# The Dykhne–Davis–Pechukas formula as a result beyond all orders

## Problem

A two-level system with an analytic Hamiltonian starts in its lower level and is driven slowly from $t=-\infty$ to $t=+\infty$. Let $P$ be the probability of finding it in the upper level at the end. Under the premises stated below:

- **(a)** Show that $P$ vanishes to every order in the slowness.
- **(b)** Find the leading behaviour given by first-order adiabatic perturbation theory.
- **(c)** Sum all orders and obtain the leading behaviour of $P$.
- **(d)** Evaluate the result for a detuning sweep of a Si double quantum dot.

## Premises and conventions

With Pauli matrices $\sigma_x,\sigma_z$, an energy scale $E_0$ and a time scale $T$, write

$$H=E_0\,[X(s)\sigma_x+Z(s)\sigma_z],\qquad s=\frac tT,\qquad \epsilon=\frac{\hbar}{E_0T}.$$

The Schrödinger equation is $i\epsilon\dot\psi=(X\sigma_x+Z\sigma_z)\psi$, where a dot means $d/ds$. The slow limit is $\epsilon\to0$ with the functions $X$ and $Z$ fixed, and the sign $\simeq$ means that the ratio of the two sides tends to 1 in this limit.

The levels are $E_\pm=\pm E_0E$ with $E=\sqrt{X^2+Z^2}$, positive for real $s$. Define the mixing angle by $Z=E\cos\theta$, $X=E\sin\theta$, and introduce a phase variable $w$ and a coupling $g$:

$$w(s)=2\int_0^sE(s_1)\,ds_1,\qquad g(w)=\frac12\frac{d\theta}{dw}=\frac{Z\dot X-X\dot Z}{4E^3}.\tag{1}$$

Then $w/\epsilon=\hbar^{-1}\int_0^t(E_+-E_-)\,dt_1$. A prime means $d/dw$. The premises are:

- **P1.** For real $s$, the functions $X$ and $Z$ are real and analytic, and $E$ has a positive lower bound. Hence $w(s)$ maps the real axis one-to-one onto itself.
- **P2.** The inverse function $s(w)$ continues analytically to the closed strip $0\le\operatorname{Im}w\le W$, with $X$ and $Z$ analytic and $E\ne0$, except at a single point $w_c$ of the upper edge. As $w\to w_c$, $s$ tends to a point $s_c$ at which $X$ and $Z$ are analytic and $E^2$ has a simple zero.
- **P3.** For $\operatorname{Re}w\to\pm\infty$, uniformly in the strip, $g=O(|w|^{-1-\delta})$ with some $\delta>0$, and $g'=O(|w|^{-2})$.

P2 defines the *nearest* complex degeneracy $t_c=Ts_c$. It is the first one met when a horizontal line in the $w$ plane is raised from the real axis, so that its distance is measured by $W=\operatorname{Im}w_c$.

## Solution (a): vanishing to all orders

### Step 1. Equations in the adiabatic basis

The instantaneous eigenvectors are

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix},$$

and differentiation gives $|\pm\rangle'=\pm g\,|\mp\rangle$. Expand the state as

$$\psi=a_+e^{-iw/2\epsilon}|+\rangle+a_-e^{iw/2\epsilon}|-\rangle .$$

In the Schrödinger equation the derivatives of the exponentials cancel the energy terms, because $\dot w=2E$. Projecting the remainder on the two eigenvectors leaves

$$a_+'=g\,e^{iw/\epsilon}a_-,\qquad a_-'=-g\,e^{-iw/\epsilon}a_+ .\tag{2}$$

By P3 the coupling is integrable, so the amplitudes have limits at both ends of the real axis. The initial condition is $a_-(-\infty)=1$, $a_+(-\infty)=0$, and $P=|a_+(+\infty)|^2$.

Integrate (2) and substitute each equation repeatedly into the other. Every factor $g$ changes the level, so the final amplitude consists of odd orders:

$$a_+(+\infty)=\sum_{m=0}^\infty a^{(2m+1)},\qquad a^{(1)}=\int_{-\infty}^{\infty}g\,e^{iw/\epsilon}\,dw .\tag{3}$$

The term $a^{(n)}$ is an ordered $n$-fold integral, bounded by $(\int|g|\,dw)^n/n!$. The series therefore converges. First-order adiabatic perturbation theory keeps $a^{(1)}$.

### Step 2. The power series in the slowness

The ratio of the two components, $r=e^{-iw/\epsilon}a_+/a_-$, obeys by (2) the Riccati equation

$$r'=g\,(1+r^2)-\frac i\epsilon\,r .$$

Insert the formal series $r=\sum_{n\ge1}\epsilon^nr_n$ and compare powers of $\epsilon$:

$$r_1=-ig,\qquad r_{n+1}=i\Big(r_n'-g\sum_{k=1}^{n-1}r_kr_{n-k}\Big).$$

Thus $r_2=g'$ and $r_3=i(g''+g^3)$. By induction each $r_n$ is a polynomial in $g$ and its derivatives with no constant term.

Since $g$ is real on the real axis, Schwarz reflection extends it to $|\operatorname{Im}w|<W$. Cauchy's estimates and P3 then make all its derivatives vanish as $w\to\pm\infty$. Hence $r_n(\pm\infty)=0$ for every $n$. The norm is conserved on the real axis, so $P$ is the final value of $|r|^2/(1+|r|^2)$, and every coefficient of its formal series is zero.

### Step 3. A bound on the probability

The formal result becomes a proof when the path is moved. Call the matrix that carries the amplitudes from one point to another the *propagator*. The coefficients of (2) are analytic in the strip except at $w_c$, so the propagator does not depend on the path taken within that region.

On a vertical segment across the strip the coefficients are bounded by $|g|e^{W/\epsilon}$. At fixed $\epsilon$ this bound tends to zero as $\operatorname{Re}w\to\pm\infty$, and the propagator along the segment tends to the unit matrix. The initial and final amplitudes are therefore unchanged when the real axis is replaced by a raised path that avoids $w_c$.

Take the line $w=\xi+i\beta$ with $\xi$ real and $0<\beta<W$. For the pair $(a_+e^{\beta/\epsilon},\,a_-)$, both coefficients in (2) have modulus $|g|$ on this line. The bound on the ordered integrals, summed over odd orders, gives

$$|a_+(+\infty)|\le e^{-\beta/\epsilon}\sinh G_\beta,\qquad G_\beta=\int_{-\infty}^\infty|g(\xi+i\beta)|\,d\xi .$$

The constant $G_\beta$ is finite and independent of $\epsilon$. Consequently

$$\lim_{\epsilon\to0}\epsilon^{-n}P=0\qquad\text{for every }n.\tag{4}$$

## Solution (b): the degeneracy and the first order

### Step 4. The coupling near the degeneracy

Factorise $E^2=(Z+iX)(Z-iX)$. Its zero at $s_c$ is simple, so one factor has a simple zero there and the other does not vanish. From $e^{2i\theta}=(Z+iX)/(Z-iX)$ it follows that

$$\theta=\pm\frac1{2i}\ln(s-s_c)+\text{analytic function},$$

with the upper sign if $Z+iX$ is the vanishing factor.

Near $s_c$, $E$ equals $(s-s_c)^{1/2}$ times a nonvanishing analytic function. By (1), $x=w-w_c$ equals $(s-s_c)^{3/2}$ times another such function. Inverting this relation expresses $s-s_c$ as a power series in $x^{2/3}$ that starts with the first power. Hence $\theta=\pm(3i)^{-1}\ln x$ plus a power series in $x^{2/3}$, and differentiation gives

$$g=\frac{\kappa}{ix}+O(|x|^{-1/3}),\qquad g'=O(|x|^{-2}),\qquad \kappa=\pm\frac16 .\tag{5}$$

For the simple zero of P2, $|\kappa|=1/6$ contains no parameter of $X$ or $Z$.

### Step 5. Reduction to a problem without a small parameter

Magnify the neighbourhood of $w_c$ and take out the exponential factor:

$$z=\frac{w-w_c}{\epsilon},\qquad A=a_+e^{-iw_c/\epsilon},\qquad B=a_-,\qquad \gamma(z)=\epsilon\,g(w_c+\epsilon z).$$

Let the path $\mathcal C$ follow the real $z$ axis from $-\infty$ to $-1$, pass below the origin on the unit semicircle, and continue from $1$ to $+\infty$. For $\epsilon<W$ it lies in the strip, so Step 3 permits its use. With a subscript $z$ for $d/dz$, equations (2) become

$$\mathbf y_z=M\mathbf y,\qquad \mathbf y=\begin{pmatrix}A\\B\end{pmatrix},\qquad M=\begin{pmatrix}0&\gamma e^{iz}\\-\gamma e^{-iz}&0\end{pmatrix}.\tag{6}$$

Split $\mathcal C$ at $z=\pm R$, with $R>1$.

**Outer parts.** By (5) and P3 there is a constant $c$, independent of $\epsilon$, such that $|\gamma|\le c/|z|$ and $|\gamma_z|\le c/z^2$ for real $z\neq0$. Define

$$N=\begin{pmatrix}0&e^{iz}\\e^{-iz}&0\end{pmatrix},\qquad K=-i\gamma N,\qquad \tilde{\mathbf y}=(1-K)\,\mathbf y .$$

Since $K_z=M-i\gamma_zN$, the term $M$ cancels from the equation for the new vector:

$$\tilde{\mathbf y}_z=(i\gamma_zN-KM)\,(1-K)^{-1}\tilde{\mathbf y}.$$

For $|z|\ge R>2c$ we have $\|K\|\le c/R<1/2$. The matrix on the right then has norm at most $2(c+c^2)/z^2$, whose integral over either outer part is $O(1/R)$. By Grönwall's inequality, both outer propagators equal $1+O(1/R)$, uniformly in $\epsilon$. The same argument holds when $\gamma$ is replaced by $\kappa/(iz)$.

**Inner part.** At fixed $R$, (5) gives $\gamma=\kappa/(iz)+O(\epsilon^{2/3})$ uniformly on this finite path. The solution of a linear equation depends continuously on its coefficients, so the inner propagator tends to that of

$$A_z=\frac{\kappa}{iz}\,e^{iz}B,\qquad B_z=-\frac{\kappa}{iz}\,e^{-iz}A .\tag{7}$$

Let first $\epsilon\to0$ and then $R\to\infty$. This proves

$$\lim_{\epsilon\to0}e^{-iw_c/\epsilon}\,a_+(+\infty)=S(\kappa),\tag{8}$$

where $S(\kappa)$ is the value $A(+\infty)$ obtained from (7) along $\mathcal C$, with $A(-\infty)=0$ and $B(-\infty)=1$.

**Order by order.** Multiply $g$ by a complex factor $\lambda$. The final amplitude is then an entire function of $\lambda$ whose Taylor coefficients are the $a^{(n)}$ of (3). The estimates above are uniform on bounded sets of $\lambda$. By Weierstrass's convergence theorem, $S(\lambda\kappa)$ is entire in $\lambda$, and (8) holds for each Taylor coefficient separately.

### Step 6. The first-order result

To first order, put $B=1$ in the first of equations (7). The path passes below the pole at $z=0$. By Jordan's lemma it may be closed in the upper half-plane, where it encircles the pole anticlockwise:

$$\lim_{\epsilon\to0}e^{-iw_c/\epsilon}a^{(1)}=\frac\kappa i\int_{\mathcal C}\frac{e^{iz}}z\,dz=2\pi\kappa=\pm\frac\pi3 .$$

First-order theory therefore gives

$$P^{(1)}=|a^{(1)}|^2\simeq\Big(\frac\pi3\Big)^2e^{-2W/\epsilon}.\tag{9}$$

Equations (7) do not contain $\epsilon$. The higher orders thus carry the same exponential and no additional power of $\epsilon$, and they must be summed to obtain the prefactor.

## Solution (c): summation of all orders

### Step 7. A divergent series and its Borel sum

Reversing the sign of $\kappa$ in (7) is equivalent to reversing the sign of $A$. Hence $S$ is odd, and we may take $0<\kappa<1$. The second equation gives $A=-(iz/\kappa)\,e^{iz}B_z$. Inserting this in the first yields

$$z^2B_{zz}+z(1+iz)B_z-\kappa^2B=0 .$$

Try $B=\sum_{n\ge0}b_n(i/z)^n$ with $b_0=1$. This is a power series in $\epsilon$, because $1/z=\epsilon/x$. Comparing powers gives

$$b_{n+1}=\frac{\kappa^2-n^2}{n+1}\,b_n,\qquad b_n=\binom\kappa n\frac{\Gamma(n+\kappa)}{\Gamma(\kappa)} .$$

The ratio $|b_{n+1}/b_n|$ grows like $n$, so the series diverges for every finite $z$.

To form its Borel sum, write $\Gamma(n+\kappa)=\int_0^\infty e^{-p}p^{n+\kappa-1}dp$ and sum the binomial series under the integral. With $\rho=1+ip/z$, on the principal branch for $z<0$, the result and the corresponding $A$ are

$$B=\frac1{\Gamma(\kappa)}\int_0^\infty e^{-p}p^{\kappa-1}\rho^{\kappa}\,dp,\qquad A=-\frac{e^{iz}}{z\,\Gamma(\kappa)}\int_0^\infty e^{-p}p^{\kappa}\rho^{\kappa-1}\,dp .\tag{10}$$

The interchange of sum and integral was formal, so we verify (10) directly. The second of equations (7) holds by the construction of $A$. For the first, differentiation under the integral gives a total derivative:

$$A_z-\frac\kappa{iz}e^{iz}B=\frac{i\,e^{iz}}{z\,\Gamma(\kappa)}\int_0^\infty\frac{\partial}{\partial p}\big(e^{-p}p^\kappa\rho^{\kappa-1}\big)\,dp=0 .$$

As $z\to-\infty$, dominated convergence gives $B\to1$ and $A=O(1/z)$. Thus (10) is the solution with the required initial values.

### Step 8. Continuation past the degeneracy

The integrands in (10) have a branch point at $p=iz$. As $z$ runs along the semicircle from $-1$ through $-i$ to $1$, this point moves from $-i$ through $1$ to $i$. It crosses the integration path from below, and analytic continuation requires the path to be pushed upward ahead of it.

For $z>0$, draw the cut along $p=iz+q$, $q\ge0$. The displaced path is equivalent to the positive real axis plus a loop that comes in along the lower bank of the cut and goes out along the upper bank. The small circle around the branch point contributes nothing in the limit of zero radius, because $\kappa-1>-1$.

The real axis contributes to $A$ the expression (10) on the principal branch, which is $O(1/z)$ as $z\to+\infty$. On the cut,

$$e^{-p}=e^{-iz}e^{-q},\qquad p^\kappa=z^\kappa e^{i\pi\kappa/2}\Big(1-\frac{iq}z\Big)^{\kappa},\qquad |\rho|=\frac qz .$$

On the lower bank $\arg\rho=\pi/2$, by continuity with the real axis. The loop turns clockwise around the branch point, so on the upper bank $\arg\rho=-3\pi/2$. The powers of $z$ in front of the integral cancel, as do the factors $e^{\pm iz}$. The remaining phases, with the minus sign of (10), combine to

$$-e^{i\pi\kappa/2}\Big[e^{-3i\pi(\kappa-1)/2}-e^{i\pi(\kappa-1)/2}\Big]=2\sin\pi\kappa .$$

The loop therefore contributes

$$A_{\rm loop}=\frac{2\sin\pi\kappa}{\Gamma(\kappa)}\int_0^\infty e^{-q}q^{\kappa-1}\Big(1-\frac{iq}z\Big)^\kappa dq .$$

As $z\to+\infty$ the integral tends to $\Gamma(\kappa)$, and so

$$S(\kappa)=2\sin\pi\kappa .\tag{11}$$

Since $S$ is entire, the identity theorem extends (11) to all $\kappa$. The whole transition amplitude comes from the loop, that is, from the singularity of the Borel integrand that makes the power series diverge.

### Step 9. The result

Expanding (11) and using the order-by-order form of (8) gives

$$\lim_{\epsilon\to0}e^{-iw_c/\epsilon}a^{(2m+1)}=\pm\frac{2\,(-1)^m}{(2m+1)!}\Big(\frac\pi6\Big)^{2m+1}.$$

The term $m=0$ reproduces Step 6. The partial sums, with the overall sign removed, are:

| Orders kept | Prefactor of the amplitude | Prefactor of $P$ |
|---|---|---|
| 1 | 1.047198 | 1.096623 |
| 1, 3 | 0.999348 | 0.998697 |
| 1, 3, 5 | 1.000004 | 1.000009 |
| all | $2\sin(\pi/6)=1$ | 1 |

Hence $a_+(+\infty)\simeq\pm e^{iw_c/\epsilon}$ and $P\simeq e^{-2W/\epsilon}$. Restoring the original variables with (1) gives the Dykhne–Davis–Pechukas formula, valid under P1–P3 as $\epsilon\to0$:

$$\boxed{\,P\simeq\exp\Big[-\frac2\hbar\operatorname{Im}\int_0^{t_c}(E_+-E_-)\,dt\Big]\,}\tag{12}$$

The lower limit may be any real time, since the integrand is real on the real axis. The right side vanishes faster than every power of $\epsilon$, in agreement with (4), and the higher orders have replaced the prefactor $(\pi/3)^2$ of (9) by 1.

The plot below shows the prefactor $S(\kappa)=2\sin\pi\kappa$ of (11) and its first three partial sums, with the strength $\kappa$ of the pole in $g$ treated as a free variable. None of the curves depends on $\epsilon$, so the accuracy of a truncation in the slow limit is set by $\kappa$ alone. At the value $\kappa=1/6$ fixed by a simple zero of $E^2$, the first order gives 1.047 instead of 1, while the sum of orders 1 and 3, 0.9993, already lies very close to the full result.

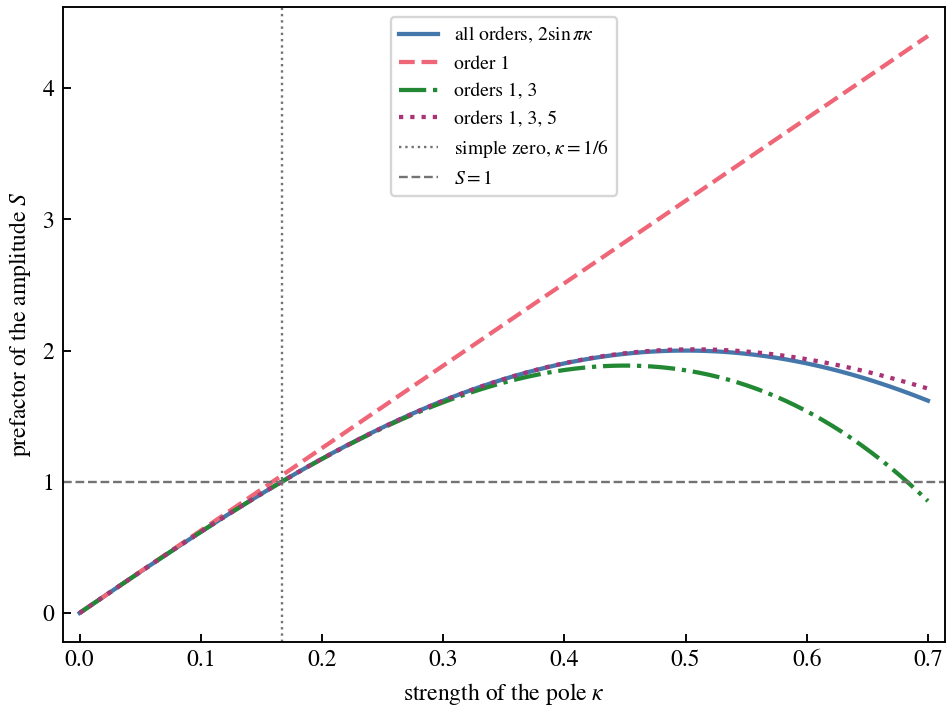

## Solution (d): detuning sweep of a Si double quantum dot

### Step 10. The model and its premises

Model the device as one electron with one state in each dot, with no further states and no environment. The dots are coupled by a constant tunnel matrix element $\Delta>0$, and their energy difference, the detuning, is swept as $vt$ with $v>0$:

$$H=\frac{vt}2\,\sigma_z+\Delta\,\sigma_x .$$

The lower eigenvector at $t=-\infty$ and the upper eigenvector at $t=+\infty$ lie in the same dot. Thus $P$ is the probability that the sweep fails to transfer the electron.

Choose $E_0=\Delta$ and $T=2\Delta/v$. Then $X=1$, $Z=s$, $\epsilon=\hbar v/2\Delta^2$, and (1) gives

$$w=s\sqrt{1+s^2}+\operatorname{arsinh}s,\qquad g=-\frac1{4(1+s^2)^{3/2}} .$$

P1 holds because $E\ge1$ on the real axis. The function $E^2=1+s^2$ has a simple zero at $s_c=i$, where $Z-iX$ vanishes. Hence $\kappa=-1/6$ and

$$w_c=2i\int_0^1\sqrt{1-y^2}\,dy=\frac{i\pi}2 .$$

To check P2, note that $dw=(s^2)^{-1/2}(1+s^2)^{1/2}\,d(s^2)$ is a Schwarz–Christoffel map in the variable $s^2$. It takes the first quadrant of $s$ one-to-one onto the region above the boundary formed by the positive real axis, the segment from $0$ to $i\pi/2$, and the horizontal half-line running left from $i\pi/2$. This region contains the right half of the strip, and reflection in the imaginary axis supplies the left half.

For large $|s|$ we have $|w|\sim|s|^2$, so $g=O(|w|^{-3/2})$ and $g'=O(|w|^{-5/2})$, which is P3. With $W=\pi/2$, formula (12) becomes

$$P\simeq e^{-\pi/\epsilon}=\exp\Big(-\frac{2\pi\Delta^2}{\hbar v}\Big).\tag{13}$$

### Step 11. Numerical values

Take an assumed tunnel coupling $\Delta=$ 0.02 meV and a sweep rate $v=$ 0.4 meV/ns. The following values are those of this model. The time scale is $T=$ 0.100 ns, the degeneracy lies at $t_c=iT$, and $\epsilon=$ 0.329. The exponent in (13) is $\pi/\epsilon=$ 9.55, so the formula gives

**$P\simeq$ 7.150 × 10⁻⁵.**

The first-order formula (9) gives 7.841 × 10⁻⁵, which is larger by 9.66 %.

To check (13) at this finite $\epsilon$, solve the Schrödinger equation directly for $\psi=(f_1,f_2)^{\mathsf T}$ with $\psi(0)=(1,0)^{\mathsf T}$. Eliminating $f_2=i\epsilon\dot f_1-sf_1$ gives $\epsilon^2\ddot f_1+(s^2+1+i\epsilon)f_1=0$. After the factor $e^{-is^2/2\epsilon}$ is removed, this is Kummer's equation in the variable $is^2/\epsilon$, so

$$f_1=e^{-is^2/2\epsilon}\,{}_1F_1\Big(\frac i{4\epsilon};\frac12;\frac{is^2}\epsilon\Big),\qquad f_2=-\frac{is}\epsilon\,e^{-is^2/2\epsilon}\,{}_1F_1\Big(1+\frac i{4\epsilon};\frac32;\frac{is^2}\epsilon\Big).$$

The evolution matrix $U(s)$ from $0$ to $s$ is unitary with unit determinant, so its columns are $(f_1,f_2)^{\mathsf T}$ and $(-f_2^*,f_1^*)^{\mathsf T}$. Consider a sweep from $s=-L$ to $s=L$ and put $\vartheta=\frac12\arctan(1/L)$. Since $f_1$ is even, $f_2$ is odd and $\theta(-L)=\pi-\theta(L)$, the transition amplitude is

$$\langle+(L)|\,U(L)\,U(-L)^\dagger\,|-(-L)\rangle=|f_1\sin\vartheta-f_2\cos\vartheta|^2-|f_1\cos\vartheta+f_2\sin\vartheta|^2,$$

with $f_1$ and $f_2$ taken at $s=L$.

For a detuning that runs between $\pm$2 meV, $L=$ 50 and the amplitude is −0.008456. Its negative sign is that of $S(-1/6)=-1$. Its square, 7.150 × 10⁻⁵, agrees with (13) to within one part in $10^3$.